\section*{Logarithmic clusters give a cluster parameter proportional to die area}

\subsection*{Premises and conventions}

\textbf{Student.} The claim is that compact clusters give a negative binomial defect count on a die, while the yield is a plain exponential in the die area. Those two statements look incompatible to me. The negative binomial yield is $(1+\lambda/\alpha)^{-\alpha}$, where $\lambda$ is the mean count and $\alpha$ the cluster parameter. With $\lambda$ proportional to the area and $\alpha$ fixed, that is no exponential.

\textbf{Lecturer.} Then the derivation has to tell us how $\alpha$ depends on the area. Take a model of a copper wafer after chemical mechanical polishing (CMP). A slurry particle dragged over the surface leaves one scratch, broken into a short group of separate defects. Call the group a cluster and give it a reference point, its centre. There are four premises.

\begin{description}
\item[P1.] The centres form a homogeneous Poisson process of fixed density $c>0$ per unit area. The numbers of centres in disjoint regions are independent, and the number $M$ on a die of area $A$ obeys
\begin{equation}
\Pr(M=m)=e^{-cA}\frac{(cA)^m}{m!},\qquad m=0,1,2,\dots
\label{eq:poisson}
\end{equation}
\item[P2.] The number $K$ of defects in a cluster is independent of all centres and of the sizes of the other clusters. It follows the logarithmic series with parameter $0<p<1$,
\begin{equation}
f_k=\Pr(K=k)=\frac{p^k}{kL},\qquad L=-\ln(1-p),\qquad k=1,2,\dots
\label{eq:logseries}
\end{equation}
\item[P3.] Clusters are compact: all the defects of a cluster lie on the die that contains its centre.
\item[P4.] Every defect is fatal. The yield $Y$ is the probability that the number $N$ of defects on the die is zero.
\end{description}

\textbf{Student.} I object to three of them. P2 looks chosen to produce the answer, P3 treats a scratch as a point, and P4 allows no harmless defects.

\textbf{Lecturer.} We shall derive the result under all four, then prove that, given P1, P3 and independent, identically distributed cluster sizes, a negative binomial count forces the logarithmic series, and then relax P4 and P3 one at a time. First we need a convention. A count is negative binomial with mean $\lambda>0$ and cluster parameter $\alpha>0$ when
\begin{equation}
\Pr(N=n)=\frac{\Gamma(\alpha+n)}{n!\,\Gamma(\alpha)}\,
\frac{(\lambda/\alpha)^n}{(1+\lambda/\alpha)^{n+\alpha}},\qquad n=0,1,2,\dots
\label{eq:nb}
\end{equation}
Here $\Gamma$ is the gamma function, and $\alpha$ need not be an integer.

The tool is the generating function $\mathrm{E}[z^X]$ of a count $X$, where $\mathrm{E}$ denotes expectation and $0\le z\le1$. Its power series coefficients are the probabilities, so it determines the distribution, and its value at $z=0$ is $\Pr(X=0)$. Its first two derivatives at $z=1$ are $\mathrm{E}[X]$ and $\mathrm{E}[X(X-1)]$. For a sum of independent counts the generating functions multiply.

To find the generating function of \eqref{eq:nb}, use the binomial series
\begin{equation}
\sum_{n=0}^{\infty}\frac{\Gamma(\alpha+n)}{n!\,\Gamma(\alpha)}\,x^n=(1-x)^{-\alpha},\qquad |x|<1,
\end{equation}
with $x=\lambda z/(\alpha+\lambda)$. Since $(1+\lambda/\alpha)(1-x)=1+(\lambda/\alpha)(1-z)$, the result is
\begin{equation}
G_{\mathrm{NB}}(z)=\Bigl[1+\frac{\lambda}{\alpha}(1-z)\Bigr]^{-\alpha}.
\label{eq:nbpgf}
\end{equation}
Any count with a generating function of this form is negative binomial.

\subsection*{One cluster}

\textbf{Student.} I do not yet see that the $f_k$ sum to one, or what $p$ measures.

\textbf{Lecturer.} Integrate the geometric series $\sum_{k\ge1}t^{k-1}=1/(1-t)$ term by term from $0$ to $x$, with $0\le x<1$:
\begin{equation}
\sum_{k=1}^{\infty}\frac{x^k}{k}=-\ln(1-x).
\end{equation}
At $x=p$ the right side is $L$, so the $f_k$ sum to one. At $x=pz$ the same series gives the generating function of the cluster size, $g(z)=-\ln(1-pz)/L$. Now introduce
\begin{equation}
b=\frac{p}{1-p},\qquad 1+b=\frac{1}{1-p},\qquad L=\ln(1+b).
\label{eq:b}
\end{equation}
Because $1-pz=(1-p)[1+b(1-z)]$, the logarithm splits into two terms and
\begin{equation}
g(z)=1-\frac{\ln[1+b(1-z)]}{L}.
\label{eq:g}
\end{equation}
Differentiating at $z=1$ gives the mean number of defects in a cluster,
\begin{equation}
\mu=g'(1)=\frac{b}{L},\qquad
\frac{1}{\mu}=\frac{\ln(1+b)}{b}=\int_0^1\frac{dt}{1+bt}.
\label{eq:mu}
\end{equation}
For $t>0$ the integrand is below one and decreases as $b$ grows. Hence $\mu>1$, and $\mu$ increases strictly with $p$, from $1$ as $p\to0$ to infinity as $p\to1$. Choosing $p$ is therefore the same as choosing the mean cluster size.

\subsection*{The count on a die}

\textbf{Student.} The die holds a random number of clusters, each of random size. Your product rule is for a fixed number of terms, so it does not apply.

\textbf{Lecturer.} It applies once we condition on $M$. By P3 the count on the die is
\begin{equation}
N=K_1+K_2+\dots+K_M,
\end{equation}
with $N=0$ when $M=0$. By P2 the sizes are independent of one another and of $M$, so for given $M=m$ the generating function of $N$ is $g(z)^m$. Average this over \eqref{eq:poisson} and sum the exponential series:
\begin{equation}
G(z)=\sum_{m=0}^{\infty}e^{-cA}\frac{[cA\,g(z)]^m}{m!}
=\exp\bigl\{cA\,[g(z)-1]\bigr\}.
\label{eq:compound}
\end{equation}
This step has not used the form of $g$. Now insert \eqref{eq:g}. The exponential undoes the logarithm:
\begin{equation}
G(z)=\exp\Bigl\{-\frac{cA}{L}\ln[1+b(1-z)]\Bigr\}
=[1+b(1-z)]^{-cA/L}.
\label{eq:G}
\end{equation}
This has the form \eqref{eq:nbpgf}. Matching the exponent gives $\alpha$, and matching the coefficient of $1-z$ gives $\lambda/\alpha=b$. So $N$ is negative binomial with
\begin{equation}
\boxed{\;\alpha=\frac{cA}{-\ln(1-p)},\qquad
\lambda=\alpha\,\frac{p}{1-p}=cA\mu\;}
\label{eq:result}
\end{equation}
Both parameters are proportional to $A$, and their ratio $b$ is independent of $A$. Substituting $\lambda/\alpha=b$ into \eqref{eq:nb} and using $b/(1+b)=p$ gives the probabilities
\begin{equation}
\Pr(N=n)=\frac{\Gamma(\alpha+n)}{n!\,\Gamma(\alpha)}\,(1-p)^{\alpha}p^n.
\label{eq:pmf}
\end{equation}

\textbf{Student.} I want to see that by counting cases, without generating functions.

\textbf{Lecturer.} One defect on the die requires one cluster of size one. Two defects require either one cluster of size two or two clusters of size one. From \eqref{eq:poisson} and \eqref{eq:logseries},
\begin{align}
\Pr(N=1)&=e^{-cA}\,cA\,\frac{p}{L}=\alpha p\,e^{-cA},
\label{eq:one}\\
\Pr(N=2)&=e^{-cA}\Bigl[cA\,\frac{p^2}{2L}+\frac{(cA)^2}{2}\,\frac{p^2}{L^2}\Bigr]
=\frac{\alpha(\alpha+1)}{2}\,p^2e^{-cA}.
\label{eq:two}
\end{align}
These agree with \eqref{eq:pmf}, because $(1-p)^{\alpha}=e^{-\alpha L}=e^{-cA}$.

\subsection*{The yield}

\textbf{Student.} That last identity is the case $n=0$. Is that where the power law turns into an exponential?

\textbf{Lecturer.} Yes. By P4 the yield is $G(0)$, so
\begin{equation}
\boxed{\;Y=\Bigl(1+\frac{\lambda}{\alpha}\Bigr)^{-\alpha}
=(1+b)^{-cA/L}=e^{-cA}\;}
\label{eq:yield}
\end{equation}
The base $1+b$ does not depend on the area, and the exponent is proportional to it. Your formula and the exponential are the same function of $A$, which resolves your first objection.

There is also a direct argument. Every cluster holds at least one defect, so the die is free of defects when it contains no centre, and defective otherwise. Thus $Y=\Pr(M=0)=e^{-cA}$. This argument holds for any distribution of sizes on $k\ge1$.

\textbf{Student.} Then $p$ has dropped out of the yield. You seem to have proved that clustering makes no difference.

\textbf{Lecturer.} It makes none at a fixed density of clusters. At a fixed density of defects it does. The mean number of defects per unit area is $D=\lambda/A=c\mu$, so
\begin{equation}
Y=e^{-DA/\mu}>e^{-DA}=e^{-\lambda},
\label{eq:fixedD}
\end{equation}
where the inequality follows from $\mu>1$. The right side is the yield for a Poisson count with the same mean. Grouping a given mean number of defects into larger clusters raises the yield, because the second and later defects of a cluster fall on a die that has already failed.

The same relations let you recover the model from the yield and the mean count at one area. Equation \eqref{eq:yield} gives $c=-\ln Y/A$, and then $\mu=\lambda/(-\ln Y)$. Since $\mu$ increases strictly with $p$, this fixes one value of $p$.

\subsection*{What a small cluster parameter means}

\textbf{Student.} Something is still wrong. In \eqref{eq:nbpgf} the Poisson form $e^{-\lambda(1-z)}$ appears as $\alpha\to\infty$ at fixed $\lambda$, so I read a small $\alpha$ as strong clustering. Your $\alpha$ tends to zero as the die shrinks. Drawing smaller dies cannot change the scratches.

\textbf{Lecturer.} Your reading holds $\lambda$ fixed, whereas shrinking the die reduces $\lambda$ and $\alpha$ together. Compute the variance. From \eqref{eq:G}, $G'(1)=\alpha b$ and $G''(1)=\alpha(\alpha+1)b^2$, so
\begin{equation}
\operatorname{Var}N=G''(1)+G'(1)-G'(1)^2
=\alpha b(1+b)=\frac{\lambda}{1-p}.
\label{eq:var}
\end{equation}
The ratio of variance to mean is $1/(1-p)$ for every die area. It exceeds the Poisson value of one by $b$, which is a property of the clusters. The Poisson count is recovered as $p\to0$ at fixed $cA$: then $\ln[1+b(1-z)]/L\to1-z$, and \eqref{eq:G} tends to $e^{-cA(1-z)}$.

We can also take your limit of a small die. For $n\ge1$ and $\alpha\to0$,
\begin{equation}
\frac{\Gamma(\alpha+n)}{n!\,\Gamma(\alpha)}
=\frac{\alpha(\alpha+1)\cdots(\alpha+n-1)}{n!}
=\frac{\alpha}{n}+O(\alpha^2),
\end{equation}
while $1-Y=1-e^{-\alpha L}=\alpha L+O(\alpha^2)$. Dividing \eqref{eq:pmf} by $1-Y$ gives
\begin{equation}
\lim_{A\to0}\Pr(N=n\mid N\ge1)=\frac{p^n}{nL}=f_n.
\end{equation}
In this limit, taken within P3, a defective die shows the size distribution of a single cluster. The scratches are unchanged, and the dies that contain one have become rare.

\subsection*{Why the logarithmic series}

\textbf{Student.} Now for P2. You put a logarithm into $g$ so that the exponential in \eqref{eq:compound} would cancel it. Might some other size distribution give a negative binomial as well?

\textbf{Lecturer.} Keep P1, P3 and the independence in P2, but let the sizes have an unknown distribution on $k\ge1$. Call its generating function $h$, so that $h(0)=0$. Suppose that for one area $A$ the count is negative binomial with parameters $\lambda$ and $\alpha$. Equate the logarithms of \eqref{eq:compound}, with $h$ in place of $g$, and \eqref{eq:nbpgf}:
\begin{equation}
cA\,[h(z)-1]=-\alpha\ln\Bigl[1+\frac{\lambda}{\alpha}(1-z)\Bigr].
\end{equation}
Setting $z=0$ gives $cA=\alpha\ln(1+\lambda/\alpha)$. Dividing by this relation leaves
\begin{equation}
h(z)=1-\frac{\ln[1+(\lambda/\alpha)(1-z)]}{\ln(1+\lambda/\alpha)}.
\end{equation}
That is \eqref{eq:g} with $b=\lambda/\alpha$, or $p=\lambda/(\alpha+\lambda)$. Among compact Poisson clusters of independent, identically distributed sizes, a negative binomial count therefore forces the logarithmic series. Any other size distribution keeps the exponential yield and loses the negative binomial form.

\subsection*{The same histogram with a fixed cluster parameter}

\textbf{Student.} But I can get a negative binomial without any compact clusters. Let the defect density be $DW$, where $W$ is a random factor shared by a whole region of the wafer. Give $W$ a gamma distribution with mean $1$ and shape $\alpha_0$, so that its variance is $1/\alpha_0$. For given $W=w$, let the defects form a Poisson process. A die inside the region then has the generating function
\begin{equation}
\int_0^\infty e^{-DAw(1-z)}\,
\frac{\alpha_0^{\alpha_0}w^{\alpha_0-1}e^{-\alpha_0w}}{\Gamma(\alpha_0)}\,dw
=\Bigl[1+\frac{DA}{\alpha_0}(1-z)\Bigr]^{-\alpha_0},
\label{eq:gamma}
\end{equation}
by the integral that defines the gamma function. My cluster parameter is $\alpha_0$ for every area. Why should I prefer yours?

\textbf{Lecturer.} The count distribution at one area cannot decide between them. Pick a reference area $A_0$ and set $D=c\mu$ and $\alpha_0=cA_0/L$. Then $DA_0/\alpha_0=b$, and \eqref{eq:gamma} coincides with \eqref{eq:G} at $A=A_0$.

The models differ for pairs of dies. Take two disjoint dies of area $A_0$ within your region, with counts $N_1$ and $N_2$, each of mean $\lambda_0=DA_0$. In your model the counts are independent for given $W$, each with mean $\lambda_0W$. Hence $\mathrm{E}[N_1N_2]=\lambda_0^2\,\mathrm{E}[W^2]$ and
\begin{equation}
\operatorname{Cov}(N_1,N_2)=\lambda_0^2\operatorname{Var}W=\frac{\lambda_0^2}{\alpha_0}.
\label{eq:cov}
\end{equation}
Under P1 to P3 the two dies contain different clusters, so their counts are independent and the covariance is zero. If we join them into one die, their generating functions multiply, and two equal powers of $1+b(1-z)$ combine by adding exponents. That is why my $\alpha$ is additive in area: small-area clustering, meaning P3, leaves disjoint regions independent.

\textbf{Student.} If both models fit the same histogram, does the choice affect a predicted yield?

\textbf{Lecturer.} It does when the area changes. For a die of area $A=sA_0$, set $z=0$ in \eqref{eq:gamma} and in \eqref{eq:G}. Writing $Y_{\mathrm{fix}}$ for the prediction with the cluster parameter held fixed,
\begin{equation}
Y_{\mathrm{fix}}=(1+sb)^{-\alpha_0},\qquad
Y=\bigl[(1+b)^s\bigr]^{-\alpha_0}.
\label{eq:scale}
\end{equation}
The function $(1+b)^s$ is strictly convex in $s$ and meets the straight line $1+sb$ at $s=0$ and $s=1$. It therefore lies below the line between those points and above it for $s>1$. Raising to the negative power $-\alpha_0$ reverses the order:
\begin{equation}
Y_{\mathrm{fix}}<Y\quad(0<s<1),\qquad
Y_{\mathrm{fix}}>Y\quad(s>1).
\label{eq:order}
\end{equation}
On a wafer that obeys P1 to P4, carrying a fitted $\alpha$ unchanged to a larger die overestimates its yield, and carrying it to a smaller die underestimates it.

\subsection*{Harmless defects}

\textbf{Student.} Now drop P4. If some defects are harmless, a cluster can sit on a good die, and your direct argument for $e^{-cA}$ fails.

\textbf{Lecturer.} Replace P4 by the premise that each defect is fatal with probability $\theta$, where $0<\theta\le1$, independently of everything else. One defect then contributes a fatal count with generating function $1-\theta+\theta z$, and $n$ defects contribute its $n$th power. Averaging over $N$ amounts to substituting $1-\theta+\theta z$ for $z$ in \eqref{eq:G}, which turns $1-z$ into $\theta(1-z)$:
\begin{equation}
G_\theta(z)=[1+\theta b(1-z)]^{-\alpha}.
\end{equation}
The fatal count is negative binomial with the same $\alpha$ and with mean $\theta\lambda$. The yield is now the probability of no fatal defect,
\begin{equation}
Y_\theta=(1+\theta b)^{-\alpha}=e^{-c_\theta A},\qquad
c_\theta=c\,\frac{\ln(1+\theta b)}{\ln(1+b)}.
\label{eq:thin}
\end{equation}
By \eqref{eq:g}, the ratio $c_\theta/c$ equals $1-g(1-\theta)$, the probability that a cluster contains at least one fatal defect. So the direct argument survives with $c_\theta$, the density of fatal clusters, in place of $c$. Changing $\theta$ rescales the mean at fixed $\alpha$, whereas changing the area rescales both.

\subsection*{Scratches of finite length}

\textbf{Student.} That leaves P3. A scratch has a length, and one that crosses a die boundary can ruin two dies.

\textbf{Lecturer.} We can bound that effect. Restore P4 and take a square die of side $a$, so that $A=a^2$. In place of P3, let a cluster centred at $\mathbf{x}$ have its defects at $\mathbf{x}+\mathbf{r}_j$, with every offset obeying $|\mathbf{r}_j|\le\ell/2$ and with $\ell<a$. This covers a scratch of length up to $\ell$ centred at its midpoint. Let the pattern of offsets be identically distributed, independent from cluster to cluster and independent of the centres. Let P1 hold on the die and on a margin of width $\ell/2$ around it.

A cluster with a given pattern puts a defect on the die when its centre lies in the set $U$, the union of the copies of the die shifted by each $-\mathbf{r}_j$. The patterns are independent marks, so the marking theorem for Poisson processes applies: the number of clusters that reach the die is Poisson with mean $c\,\mathrm{E}|U|$, where $|U|$ is the area of $U$. The yield is therefore $Y_\ell=\exp(-c\,\mathrm{E}|U|)$.

The set $U$ contains at least one whole copy of the die, and it fits inside a square of side $a+\ell$. Thus $a^2\le|U|\le(a+\ell)^2$, and
\begin{equation}
e^{-c(a+\ell)^2}\le Y_\ell\le e^{-ca^2}.
\label{eq:bound}
\end{equation}
The finite length multiplies the exponent $cA$ by a factor between $1$ and $(1+\ell/a)^2$.

\textbf{Student.} That bounds the yield. The negative binomial form could still be lost.

\textbf{Lecturer.} Its error can be bounded as well. On the same set of clusters, compare the count $N_\ell$ of defects that land on the die with the count $N$ assigned to it by P3. Draw two squares concentric with the die and parallel to its edges, with sides $a-\ell$ and $a+\ell$. A cluster centred inside the smaller square contributes all its defects to both counts. A cluster centred outside the larger square contributes to neither. The two counts therefore agree if no centre lies in the frame between the squares, whose area is $(a+\ell)^2-(a-\ell)^2=4a\ell$. The probabilities of any value $n$ can differ by no more than the probability that the counts disagree, so
\begin{equation}
\bigl|\Pr(N_\ell=n)-\Pr(N=n)\bigr|\le1-e^{-4ca\ell}.
\label{eq:frame}
\end{equation}
As $\ell\to0$ at fixed $c$ and $a$, this bound vanishes and the two sides of \eqref{eq:bound} meet, which recovers \eqref{eq:pmf} and \eqref{eq:yield}.

\subsection*{Numerical illustration}

\textbf{Student.} Then put numbers on the polished wafer. I want to compare the error from holding $\alpha$ fixed with the error from treating scratches as points.

\textbf{Lecturer.} For the model copper CMP wafer, assume a scratch density $c$ of 0.2~cm$^{-2}$, a logarithmic parameter $p$ of 0.8 and a greatest scratch length $\ell$ of 0.1~mm, with every defect fatal. These are assumed parameters, so the results belong to the model. Take square dies and a reference area $A_0$ of 1~cm$^2$.

Equations \eqref{eq:b} and \eqref{eq:mu} give $b=4$ and $L=1.61$. A scratch holds on average $\mu=2.49$ defects, and the defect density $D$ is 0.497~cm$^{-2}$. For the reference die, \eqref{eq:result} and \eqref{eq:var} give
\begin{equation}
\alpha_0=0.124,\qquad \lambda_0=0.497,\qquad \operatorname{Var}N=2.49.
\end{equation}
Its yield is 0.819. By \eqref{eq:one} and \eqref{eq:two}, it carries one defect with probability 0.0814 and two with probability 0.0366. Your gamma model reproduces all these values, but by \eqref{eq:cov} it gives two dies a covariance of 1.99, where the compact-cluster model (P1 to P3) gives zero.

On a logarithmic scale the compact-cluster yield $Y$ falls along a straight line with the die area, while $Y_{\mathrm{fix}}$ bends, lying below $Y$ for dies smaller than $A_0$ and increasingly far above it for larger ones. The Poisson yield $e^{-\lambda}$ is also a straight line, steeper than that of $Y$ by the factor $\mu=2.49$. All three curves have the same defect density, set by $c=0.2$~cm$^{-2}$ and $p=0.8$, and $Y_{\mathrm{fix}}$ keeps the cluster parameter at $\alpha_0=0.124$.

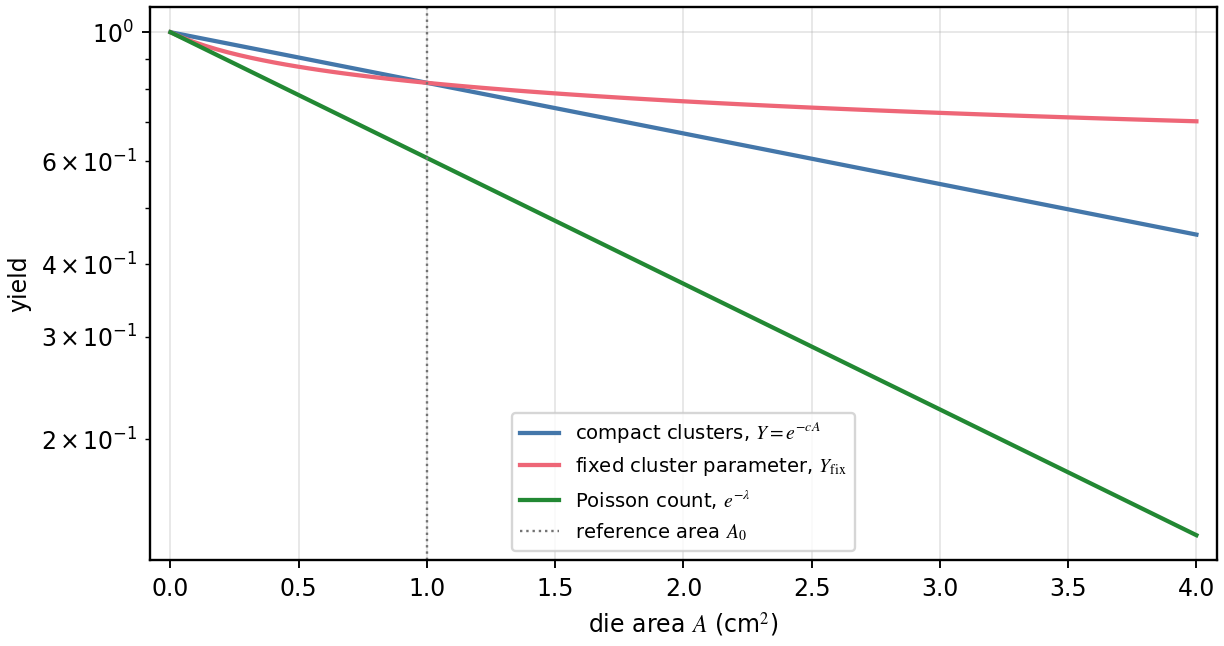

The table applies \eqref{eq:result}, \eqref{eq:yield} and \eqref{eq:scale} to three die areas. Its last column is the Poisson yield for the same mean count.

\begin{center}
\begin{tabular}{cccccc}
\hline
$A$ (cm$^2$) & $\alpha$ & $\lambda$ & $Y=e^{-cA}$ & $Y_{\mathrm{fix}}$ & $e^{-\lambda}$ \\
\hline
0.25 & 0.0311 & 0.124 & 0.951 & 0.917 & 0.883 \\
1 & 0.124 & 0.497 & 0.819 & 0.819 & 0.608 \\
4 & 0.497 & 1.99 & 0.449 & 0.703 & 0.137 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The last column is below $Y$ in every row, as \eqref{eq:fixedD} requires. The prediction with fixed $\alpha$ is too low for the small die and too high for the large one, as in \eqref{eq:order}. How much of the gap for the large die could the length of the scratches explain?

\textbf{Lecturer.} None of it, since by \eqref{eq:bound} a finite length cannot raise the yield. The large die has a side of 20~mm, so its yield with extended scratches lies between 0.446 and 0.449. By \eqref{eq:frame}, each probability of its count differs from the negative binomial value by at most 0.016. Treating the scratches as points thus overstates the yield by at most 0.36 percentage points, while holding $\alpha$ fixed overstates it by a further 25.4 percentage points. Letting $\alpha$ grow with the area, from 0.124 to 0.497, brings the negative binomial yield of the large die to $e^{-cA}=0.449$.